# Area bound for heteroleptic precursors: working notes

I count metal atoms M per unit of flat surface area at the end of a saturating precursor pulse and call this density $c_M$. The precursor is $\mathrm{ML}_p\mathrm{X}_q$. My premises are these:

- The surface carries no ligands before the pulse.
- At the end of the pulse all retained ligands lie in one layer. Their footprints, of area $a_L>0$ for each L and $a_X>0$ for each X, do not overlap.
- $u$ and $v$ are the numbers of ligands L and X per adsorbed M that have left the surface as gas.

## Problem 1. One adsorption route

Every adsorbed M has lost $u$ ligands L and $v$ ligands X. (a) Bound $c_M$. (b) One further ligand L leaves M but binds to a neighbouring surface atom. What happens to the bound?

**Solution.** (a) Each M arrives with $p$ ligands L and $q$ ligands X. After the losses, $p-u$ and $q-v$ remain, and they need the area

$$A=(p-u)\,a_L+(q-v)\,a_X .$$

On a unit of surface there are $c_M$ such sets of ligands. Their footprints do not overlap, so their total area is at most the area of the surface: $c_M A\le 1$. For $A>0$,

$$c_M\le\frac{1}{(p-u)\,a_L+(q-v)\,a_X}. \tag{1}$$

If all ligands leave, then $A=0$. The inequality $c_MA\le1$ then reads $0\le 1$ and sets no limit.

(b) The transferred ligand is no longer bonded to M, but it still covers an area $a_L$ of the surface. The sum of footprints is unchanged, and so is the bound. This is why I defined $u$ and $v$ by departure from the surface and not by the breaking of a bond to M.

## Problem 2. Several routes at once

A fraction $f_j$ of the adsorbed M atoms has lost $u_j$ ligands L and $v_j$ ligands X, with $\sum_j f_j=1$. (a) Find the bound on the total $c_M$. (b) For two routes with areas $A_1$ and $A_2$, compare it with the weighted mean of the two separate bounds.

**Solution.** (a) Species $j$ has density $f_jc_M$ and area $A_j=(p-u_j)a_L+(q-v_j)a_X$. Adding the footprints gives

$$c_M\sum_j f_jA_j\le 1 .$$

Each $A_j$ is linear in $u_j$ and $v_j$. With the means $\bar u=\sum_jf_ju_j$ and $\bar v=\sum_jf_jv_j$,

$$\sum_jf_jA_j=(p-\bar u)\,a_L+(q-\bar v)\,a_X .$$

So (1) holds for a mixture when $u$ and $v$ are read as means, which need not be whole numbers.

(b) Let $f$ be the fraction on route 1. The mixture has the bound $1/[fA_1+(1-f)A_2]$. I subtract it from the weighted mean of the separate bounds and use a common denominator:

$$\frac{f}{A_1}+\frac{1-f}{A_2}-\frac{1}{fA_1+(1-f)A_2}=\frac{f(1-f)(A_1-A_2)^2}{A_1A_2\,[fA_1+(1-f)A_2]}\ge 0 .$$

The weighted mean of the bounds is therefore too high whenever both routes occur and their areas differ. I have to average areas first and invert afterwards.

## Problem 3. Which ligand leaves

Let L be the bulkier ligand, $a_L>a_X$. Keep the number of lost ligands $n=u+v$ fixed. (a) How does the bound change if one more L and one fewer X leave? (b) What is the slope of the bound for mean losses? (c) Does the order of the losses in time enter?

**Solution.** (a) The change is possible if $u\le p-1$ and $v\ge1$. The retained area becomes

$$A'=(p-u-1)\,a_L+(q-v+1)\,a_X=A-(a_L-a_X).$$

It is positive, because at least one X is retained. The relative rise of the bound is

$$\frac{1/A'}{1/A}-1=\frac{A-A'}{A'}=\frac{a_L-a_X}{A'}>0 .$$

(b) With $v=n-u$ the bound is $b(u)=1/[(p-u)a_L+(q-n+u)a_X]$. The denominator has the derivative $-(a_L-a_X)$ with respect to $u$, so

$$\frac{db}{du}=(a_L-a_X)\,b^2>0 .$$

(c) Two histories that end with the same $u$ and $v$ have the same $A$, hence the same bound. Order can enter through species that stop between the first and the second loss. I take that up in Problems 5 and 6.

What has been shown so far concerns a ceiling. A higher ceiling raises the uptake if the area was what limited it, so I now need the other limit.

## Problem 4. The hydroxyl budget

Each lost ligand takes one hydrogen atom from a surface hydroxyl group and leaves as HL or HX. The surface starts with $\sigma$ hydroxyls per unit area. Every M loses $n\ge1$ ligands. (a) Find the joint ceiling on $c_M$. (b) By what factor does it rise when the retained area falls from $A$ to $A'<A$ at the same $n$?

**Solution.** (a) The reactions use $nc_M$ hydroxyls per unit area, so $nc_M\le\sigma$. Together with the area budget,

$$c_M\le\min\!\left(\frac1A,\ \frac{\sigma}{n}\right).$$

I give unreacted hydroxyls no footprint of their own. I also do not ask whether $n$ free hydroxyls lie close enough together for one M. Such a demand removes arrangements and adds none, so the ceiling stays valid.

(b) I divide the ceiling for $A'$ by the one for $A$. Since $1/A<1/A'$, there are three ranges:

| Hydroxyl density | Ceiling for $A$ | Ceiling for $A'$ | Factor |
|---|---|---|---|
| $\sigma\le n/A$ | $\sigma/n$ | $\sigma/n$ | $1$ |
| $n/A<\sigma<n/A'$ | $1/A$ | $\sigma/n$ | $\sigma A/n$ |
| $\sigma\ge n/A'$ | $1/A$ | $1/A'$ | $A/A'$ |

In the first range the smaller retained area brings nothing, because hydroxyls run out first. The full factor of Problem 3 needs $\sigma\ge n/A'$.

## Problem 5. Some species lose a second ligand

Now M may stop after one loss or go on to a second. Let $B>0$ be the area retained after both losses, and let $s>0$ be the footprint of the ligand that leaves second. The densities of the two species are $c_1$ and $c_2$. Find the largest $c_M=c_1+c_2$ that both budgets allow.

**Solution.** After the first loss the second ligand is still present, so that species needs the area $B+s$. The budgets are

$$c_1+2c_2\le\sigma,\qquad (B+s)\,c_1+B\,c_2\le1,\qquad c_1,c_2\ge0 .$$

A second loss frees the area $s$ but costs a hydroxyl. To combine the budgets, I multiply the first by $s/(B+2s)$ and the second by $1/(B+2s)$, then add. The coefficient of $c_1$ is $(s+B+s)/(B+2s)=1$, and that of $c_2$ is $(2s+B)/(B+2s)=1$. Hence

$$c_M\le\frac{1+s\sigma}{B+2s}. \tag{2}$$

Equality requires both budgets to be used up. Solving the two equations gives

$$c_1=\frac{2-B\sigma}{B+2s},\qquad c_2=\frac{(B+s)\sigma-1}{B+2s}.$$

Both densities are non-negative for $1/(B+s)\le\sigma\le2/B$. In this range (2) is the maximum.

Below the range, $c_M\le c_1+2c_2\le\sigma$. The choice $c_1=\sigma$, $c_2=0$ reaches this value and respects the area budget, so the maximum is $\sigma$.

Above the range, $Bc_M\le(B+s)c_1+Bc_2\le1$. The choice $c_1=0$, $c_2=1/B$ reaches this value and respects the hydroxyl budget, so the maximum is $1/B$.

## Problem 6. Bulkier ligand first

The two ligands that can leave have footprints $a_>$ and $a_<$, with $a_>>a_<$. Both orders of loss end at the same retained area $B>0$. For which $\sigma$ does losing the bulkier ligand first give the higher maximum?

**Solution.** If the bulkier ligand leaves first, the smaller one leaves second, so $s=a_<$. In the opposite order $s=a_>$. I go through the ranges of $\sigma$.

*Case 1:* $\sigma\le1/(B+a_>)$. Then also $\sigma<1/(B+a_<)$, and both maxima equal $\sigma$. Order has no effect.

*Case 2:* $1/(B+a_>)<\sigma<1/(B+a_<)$. Bulkier first gives $\sigma$. The opposite order gives $(1+a_>\sigma)/(B+2a_>)$. This is smaller than $\sigma$ exactly if $1<(B+a_>)\sigma$, which is true here.

*Case 3:* $1/(B+a_<)\le\sigma<2/B$. Both orders follow (2), and the difference is

$$\frac{1+a_<\sigma}{B+2a_<}-\frac{1+a_>\sigma}{B+2a_>}=\frac{(a_>-a_<)(2-B\sigma)}{(B+2a_<)(B+2a_>)}>0 .$$

*Case 4:* $\sigma\ge2/B$. Both maxima equal $1/B$. Every M can complete both losses, and the order leaves no trace.

So losing the bulkier ligand first raises the maximum uptake for

$$\frac{1}{B+a_>}<\sigma<\frac{2}{B},$$

and leaves it unchanged outside this window.

## Problem 7. Dimethylaluminium isopropoxide on alumina

The precursor is $\mathrm{Al(CH_3)_2(OC_3H_7)}$, so L is methyl with $p=2$ and X is isopropoxide with $q=1$. I use a model surface with these assumed parameters:

- methyl footprint $a_L$: 0.12 nm$^2$
- isopropoxide footprint $a_X$: 0.22 nm$^2$
- hydroxyl density $\sigma$: 5 nm$^{-2}$
- film density $\rho$: 3 g cm$^{-3}$

In this model isopropoxide is the bulkier ligand. (a) Find the ceilings when every Al follows the same route. (b) Let some Al atoms lose a second ligand and compare the two orders. (c) Convert the results of (b) to growth per cycle.

**Solution.** (a) The area limit is (1), and the hydroxyl limit is $\sigma/(u+v)$. All densities in the table are in nm$^{-2}$.

| Ligands lost | $u,v$ | Retained area (nm$^2$) | Area limit | Hydroxyl limit | Ceiling |
|---|---|---|---|---|---|
| one methyl | 1, 0 | 0.340 | 2.94 | 5 | 2.94 |
| isopropoxide | 0, 1 | 0.240 | 4.17 | 5 | 4.17 |
| two methyls | 2, 0 | 0.220 | 4.55 | 2.50 | 2.50 |
| one of each | 1, 1 | 0.120 | 8.33 | 2.50 | 2.50 |

With one loss per Al, both routes are limited by area. Losing isopropoxide instead of methyl raises the ceiling by the full factor $A/A'$, here 1.42. With two losses per Al, both routes are limited by hydroxyls. Replacing a lost methyl by a lost isopropoxide then raises the area limit but leaves the ceiling where it was.

(b) If isopropoxide leaves first, the second ligand to go is a methyl, and one methyl is retained: $B=a_L$ and $s=a_L$.

If a methyl leaves first, the second loss can be a methyl or the isopropoxide. Both choices cost one hydroxyl, but losing the isopropoxide leaves the smaller retained area. Replacing every species that lost two methyls by one that lost one of each therefore keeps $c_M$ and respects both budgets. For the maximum I can take $B=a_L$ and $s=a_X$.

Both orders now share the same $B$, as Problem 6 requires. The assumed $\sigma$ lies between $1/(2a_L)$, which is 4.17 nm$^{-2}$, and $2/a_L$, which is 16.7 nm$^{-2}$. This is Case 3, and (2) gives

$$c_M^{\text{isopropoxide first}}=\frac{1+a_L\sigma}{3a_L},\qquad c_M^{\text{methyl first}}=\frac{1+a_X\sigma}{a_L+2a_X}.$$

| Order | $c_1$ (nm$^{-2}$) | $c_2$ (nm$^{-2}$) | Maximum $c_M$ (nm$^{-2}$) | $\bar u$ | $\bar v$ |
|---|---|---|---|---|---|
| isopropoxide first | 3.89 | 0.556 | 4.44 | 0.125 | 1 |
| methyl first | 2.50 | 1.25 | 3.75 | 1 | 0.333 |

The mean losses follow from $c_2/c_M$, the fraction of Al that has lost a second ligand. Put into (1) in the sense of Problem 2, they return the same maxima:

$$\frac{1}{(2-\bar u)\,a_L}\quad\text{and}\quad\frac{1}{a_L+(1-\bar v)\,a_X}.$$

The maximum $c_M$ is plotted against the hydroxyl density $\sigma$ for both orders of loss, with the footprints fixed at $a_L=$ 0.12 nm$^2$ and $a_X=$ 0.22 nm$^2$. The curves separate at $\sigma=1/(a_L+a_X)$, which is 2.94 nm$^{-2}$, and meet again at $2/a_L$, which is 16.7 nm$^{-2}$. Between these densities the curve for isopropoxide first lies higher, also at the assumed $\sigma$ marked by the vertical line.

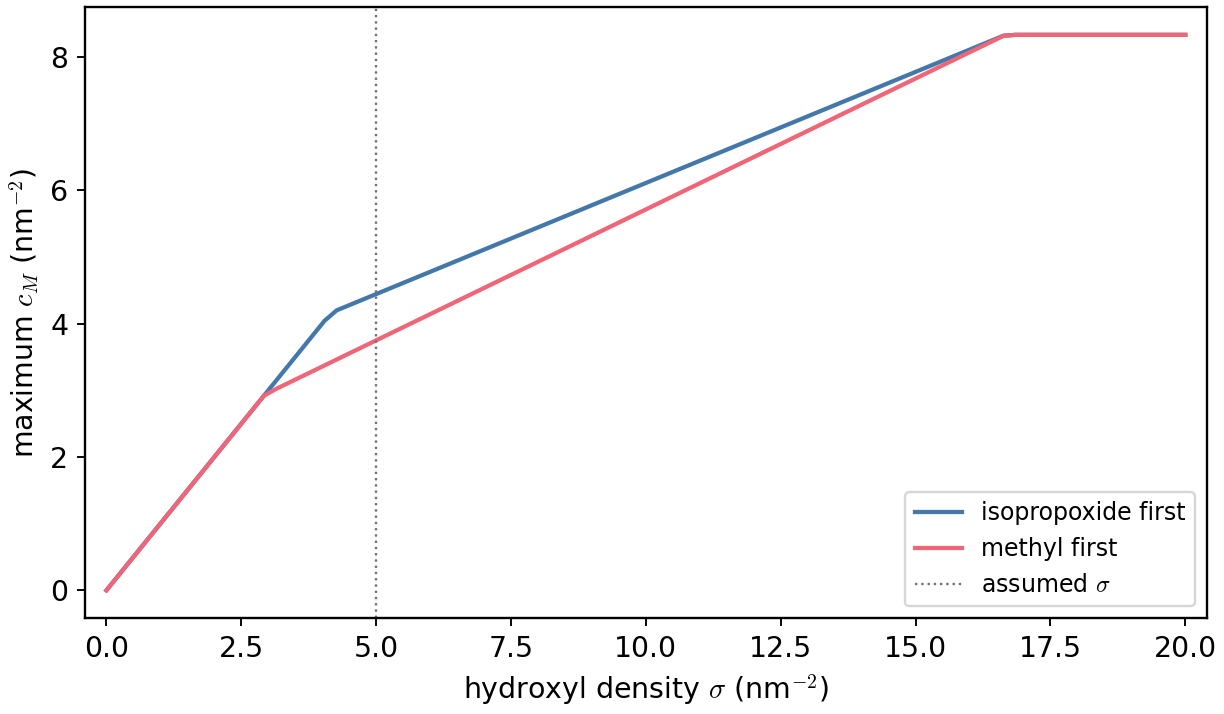

(c) I assume that the oxidant pulse removes the retained ligands, keeps every Al atom and leaves $\mathrm{Al_2O_3}$ of density $\rho$. Each Al then brings half a formula unit, of mass $m=m_{\mathrm{Al}}+\tfrac32m_{\mathrm O}$. I use atomic masses of 26.98 amu for Al and 16.00 amu for O. The film mass added per unit area is $c_Mm=\rho g$, so the growth per cycle is

$$g=\frac{c_M\,m}{\rho}.$$

The ceiling on $g$ is 0.125 nm for isopropoxide first and 0.106 nm for methyl first, a ratio of 1.19.

These numbers belong to the model surface. If both orders saturate at their maxima, losing the bulkier isopropoxide first raises the growth per cycle by this ratio. Without that premise the result is a higher ceiling:

$$c_M\le\frac{1}{(p-\bar u)\,a_L+(q-\bar v)\,a_X},\qquad (\bar u+\bar v)\,c_M\le\sigma .$$